# Field-enhanced SRH generation in a polycrystalline silicon thin-film transistor

With the gate off and the drain biased, carriers generated at traps in the depleted drain junction feed the off-current. A field $F$ lets a carrier leave a trap by partial thermal excitation followed by tunnelling. The Shockley–Read–Hall (SRH) lifetime then becomes

$$\tau\;\to\;\frac{\tau}{1+\Gamma},\qquad \Gamma=\frac{\Delta E}{kT}\int_0^1 \exp\!\left[\frac{\Delta E}{kT}u-Ku^{3/2}\right]du,\qquad K=\frac{4}{3}\,\frac{\sqrt{2m\,\Delta E^3}}{q\hbar F},$$

and, when the integrand peaks well inside the interval,

$$\Gamma\simeq 2\sqrt{3\pi}\,\frac{F}{F_0}\,e^{(F/F_0)^2},\qquad F_0=\frac{\sqrt{24m(kT)^3}}{q\hbar}.$$

**Conventions.** $F$ and $q$ are positive magnitudes, and $m$ is the tunnelling mass. The text treats electrons; holes follow by mirroring the bands. $E_c$ is the band edge at the trap, and $\varepsilon=E_c-E$ is the energy below it. $\Delta E$ is the largest $\varepsilon$ at which tunnelling can occur. If the band edge drops below the trap level $E_t$ within the junction, $\Delta E=E_c-E_t$.

## From rates to lifetime

Let $f$ be the trap occupancy, and let $n_1,p_1$ be the carrier densities with the Fermi level at the trap, so $n_1p_1=n_i^2$. Without tunnelling, the net electron capture rate per volume is $[n(1-f)-n_1f]/\tau_n$. If capture and emission both grow by $1+\Gamma_n$, this is the same expression with $\tau_n/(1+\Gamma_n)$. Treating holes alike and equating the two net capture rates gives

$$U=\frac{np-n_i^2}{\dfrac{\tau_p}{1+\Gamma_p}(n+n_1)+\dfrac{\tau_n}{1+\Gamma_n}(p+p_1)}.$$

It remains to find $\Gamma$. Route 1 calculates emission, Route 2 capture. In equilibrium the two balance, so a factor found for one applies to the other.

## Route 1: emission, WKB and saddle point

**Step 1: emission spectrum.** Let $e_0$ be the emission rate without tunnelling. Take its distribution over the energy $E$ of motion along the field as

$$\frac{de}{dE}=\frac{e_0}{kT}\,e^{-(E-E_c)/kT}.$$

Integration over $E>E_c$ returns $e_0$. Below the edge, keep the same spectrum and multiply it by the tunnelling probability $P(\varepsilon)$. Then

$$\frac{e}{e_0}=1+\Gamma,\qquad \Gamma=\frac1{kT}\int_0^{\Delta E}e^{\varepsilon/kT}P(\varepsilon)\,d\varepsilon .$$

**Step 2: barrier.** In a uniform field the barrier is a triangle of height $\varepsilon$ and length $\varepsilon/(qF)$. The WKB exponent is

$$-\ln P=\frac{2}{\hbar}\int_0^{\varepsilon/qF}\sqrt{2m(\varepsilon-qFx)}\,dx=\frac43\,\frac{\sqrt{2m}\,\varepsilon^{3/2}}{q\hbar F}.$$

Setting $\varepsilon=u\,\Delta E$ gives the stated integral.

**Step 3: saddle point.** Write $a=\Delta E/kT$ and $g(u)=au-Ku^{3/2}$. The condition $g'(u_*)=0$ gives

$$u_*=\left(\frac{2a}{3K}\right)^2,\qquad g(u_*)=\frac{4a^3}{27K^2},\qquad g''(u_*)=-\frac{9K^2}{8a}.$$

Replace $g$ by its quadratic expansion and extend the limits to infinity:

$$\Gamma\simeq a\sqrt{\frac{2\pi}{|g''(u_*)|}}\;e^{g(u_*)}=\frac{4\sqrt\pi}{3}\,\frac{a^{3/2}}{K}\,\exp\!\left(\frac{4a^3}{27K^2}\right).$$

**Step 4: field scale.** Inserting $K$ cancels $\Delta E$:

$$\frac{a^{3/2}}{K}=\frac{3q\hbar F}{4\sqrt{2m(kT)^3}}=\frac{3\sqrt{12}}{4}\,\frac{F}{F_0}.$$

The exponent becomes $(F/F_0)^2$ and the prefactor $2\sqrt{3\pi}\,F/F_0$, as stated.

The dominant energy below the edge and the Gaussian spread around it are

$$\varepsilon_*=3kT\left(\frac{F}{F_0}\right)^2,\qquad \sigma_\varepsilon=\sqrt6\,kT\,\frac{F}{F_0}.$$

## Route 2: capture, Airy waves and a Laplace transform

**Step 1: supply.** For Boltzmann statistics, the flux of carriers moving towards the trap is proportional to $e^{-E/kT}dE$. This follows because velocity times the one-dimensional density of states is constant, while the transverse motion contributes a common factor. Let $\mathcal T(\varepsilon)$ be the arrival strength at the trap relative to the incident wave, with value 1 above the edge. If capture is proportional to arrival, the ratio of the contributions below and above the edge is

$$\Gamma=\frac1{kT}\int_0^{\Delta E}e^{\varepsilon/kT}\,\mathcal T(\varepsilon)\,d\varepsilon .$$

**Step 2: wave function.** Define the energy scale $\theta$ and the variables $y$ and $b$ by

$$\theta=\left(\frac{q^2\hbar^2F^2}{2m}\right)^{1/3},\qquad y=\frac{\varepsilon}{\theta},\qquad b=\frac{\theta}{kT},\qquad b^3=12\left(\frac{F}{F_0}\right)^2 .$$

The Schrödinger equation in the linear potential becomes $\psi''=y\psi$, and the solution decaying into the barrier is $\mathrm{Ai}(y)$. Far on the allowed side, at $y=-z$,

$$\mathrm{Ai}(-z)\to\frac{\sin\!\left(\tfrac23z^{3/2}+\tfrac{\pi}{4}\right)}{\sqrt\pi\,z^{1/4}} .$$

The incident travelling part of this sine has squared modulus $1/(4\pi\sqrt z)$.

Measure arrival by local wave number times $|\psi|^2$, using the decay constant as wave number inside the barrier. For a travelling wave this product is proportional to flux. The wave number scales as $\sqrt{|y|}$, so

$$\mathcal T=4\pi\sqrt y\,\mathrm{Ai}^2(y),\qquad \Gamma=4\pi b\int_0^{\Delta E/\theta}\sqrt y\;e^{by}\,\mathrm{Ai}^2(y)\,dy .$$

For large $y$, $\mathcal T\to\exp(-\tfrac43y^{3/2})$, which recovers the integrand with $K$.

**Step 3: transform.** The function $w=\mathrm{Ai}^2$ obeys $w'''=4yw'+2w$. Let $L(b)=\int_{-\infty}^{\infty}e^{by}w\,dy$ for $b>0$. Integration by parts turns the differential equation into

$$-b^3L=-4(L+bL')+2L\quad\Rightarrow\quad \frac{L'}{L}=\frac{b^2}{4}-\frac1{2b}.$$

Hence $L=Cb^{-1/2}e^{b^3/12}$. As $b\to0$, the allowed side dominates. There $w$ averages to $1/(2\pi\sqrt z)$, whose transform is $1/(2\sqrt{\pi b})$. This fixes $C$:

$$L(b)=\frac{e^{b^3/12}}{2\sqrt{\pi b}} .$$

**Step 4: the factor $\sqrt y$.** Treat $e^{by}w/L$ as a probability density. Derivatives of $\ln L$ give its mean and variance:

$$\langle y\rangle=\frac{b^2}{4}-\frac1{2b},\qquad \mathrm{var}(y)=\frac b2+\frac1{2b^2}.$$

With $t=4y/b^2$, the mean of $(t-1)^2$ vanishes as $b\to\infty$. Since $|\sqrt t-1|\le|t-1|$ for $t\ge0$, and the weight at $t<0$ also vanishes, the mean of $\sqrt y$ over $y>0$ tends to $b/2$ in ratio. If the upper limit lies well beyond the peak,

$$\Gamma\simeq4\pi b\cdot\frac b2\cdot L(b)=\sqrt\pi\,b^{3/2}e^{b^3/12}=2\sqrt{3\pi}\,\frac{F}{F_0}\,e^{(F/F_0)^2}.$$

## Numbers for a model drain junction

Take a midgap trap at 300 K. The compiled silicon gap, 1.12 eV (Wing 2021), gives $\Delta E=$ 0.560 eV if the grains are assigned the crystal's gap. The tunnelling mass is assumed to be 0.25 electron masses, and the three fields below are also assumed. Then $F_0=$ 0.0369 V/nm.

| $F$ (V/nm) | $F/F_0$ | $\Gamma$, WKB integral | $\Gamma$, Airy integral | $\Gamma$, closed form |
|---|---|---|---|---|
| 0.04 | 1.08 | 20.2 | 17.9 | 21.6 |
| 0.05 | 1.36 | 50.4 | 46.3 | 52.3 |
| 0.06 | 1.63 | 138 | 130 | 141 |

At the highest field, the closed form differs from the WKB integral by 2.1 percent. The dominant energy is 0.205 eV below the edge, with a spread of 0.103 eV. The peak would reach $\Delta E$ at $F=F_0\sqrt{\Delta E/(3kT)}=$ 0.0991 V/nm, so the closed form needs a field sufficiently below this value.

The closed form pulls away above both integrals at high field, because they stop at $\Delta E$ while it counts the whole peak. The figure shows the three results for $\Gamma$ against $F$ at 300 K, with $\Delta E=$ 0.560 eV and a tunnelling mass of 0.25 electron masses. The vertical line marks the field at which the peak reaches $\Delta E$.

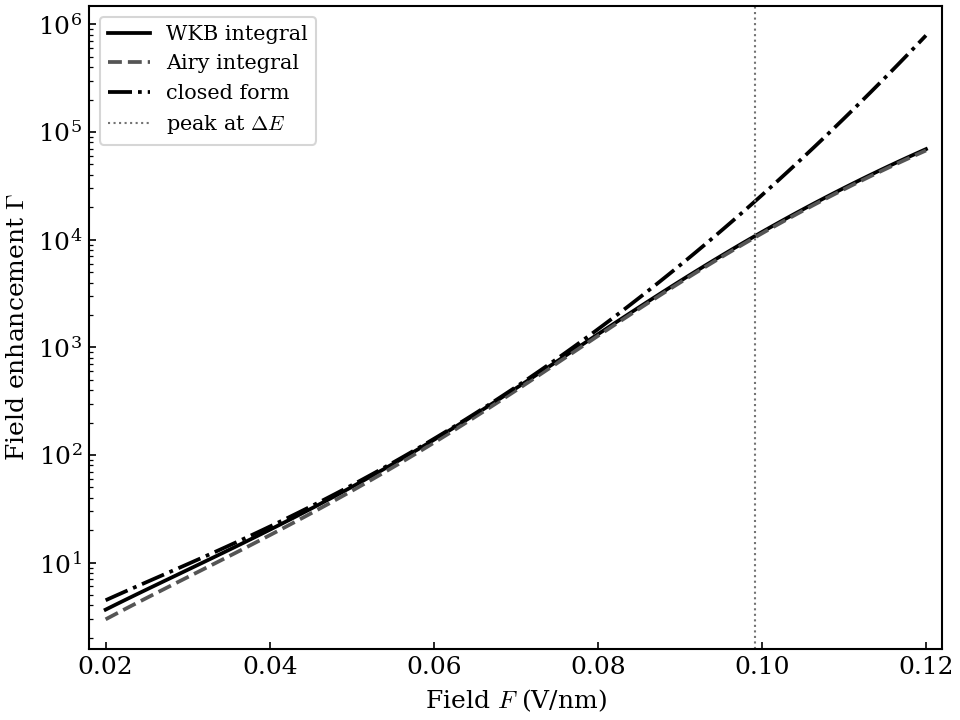

In a fully depleted region, $n$ and $p$ are set to zero in $U$. With equal $\Gamma$ for electrons and holes, the generation rate is

$$G=(1+\Gamma)\,\frac{n_i^2}{\tau_pn_1+\tau_np_1}.$$

If all the off-current comes from a region of uniform field, it grows by the same factor: 139 at the highest field, using the WKB integral. Since $F_0\propto T^{3/2}$, the closed form for $\Gamma$ falls as temperature rises at fixed field.

## What each route assumes

**Both routes** assume:

- a uniform field along the tunnelling path and a single parabolic mass;
- no Coulomb lowering of the barrier by the trap;
- Boltzmann statistics, with a constant quasi-Fermi level along the path;
- for the closed form, $F/F_0$ large and $\Delta E-\varepsilon_*$ equal to many spreads $\sigma_\varepsilon$.

**Route 1** also assumes that the exponential emission spectrum continues unchanged below the band edge, and that the WKB exponential without a prefactor gives the escape probability. It obtains capture from detailed balance.

**Route 2** needs neither the WKB exponential nor a saddle point. It assumes that capture follows wave number times $|\psi|^2$, with unit arrival strength above the edge. It obtains emission from detailed balance.

The weighting in Route 2 fixes the prefactor. If capture followed $|\psi|^2$ alone, the total enhancement would be the ratio of $L(b)$ to its classical value $1/(2\sqrt{\pi b})$, namely $e^{(F/F_0)^2}$. The exponent therefore survives this change of capture model, while the factor $2\sqrt{3\pi}\,F/F_0$ belongs to the flux weighting.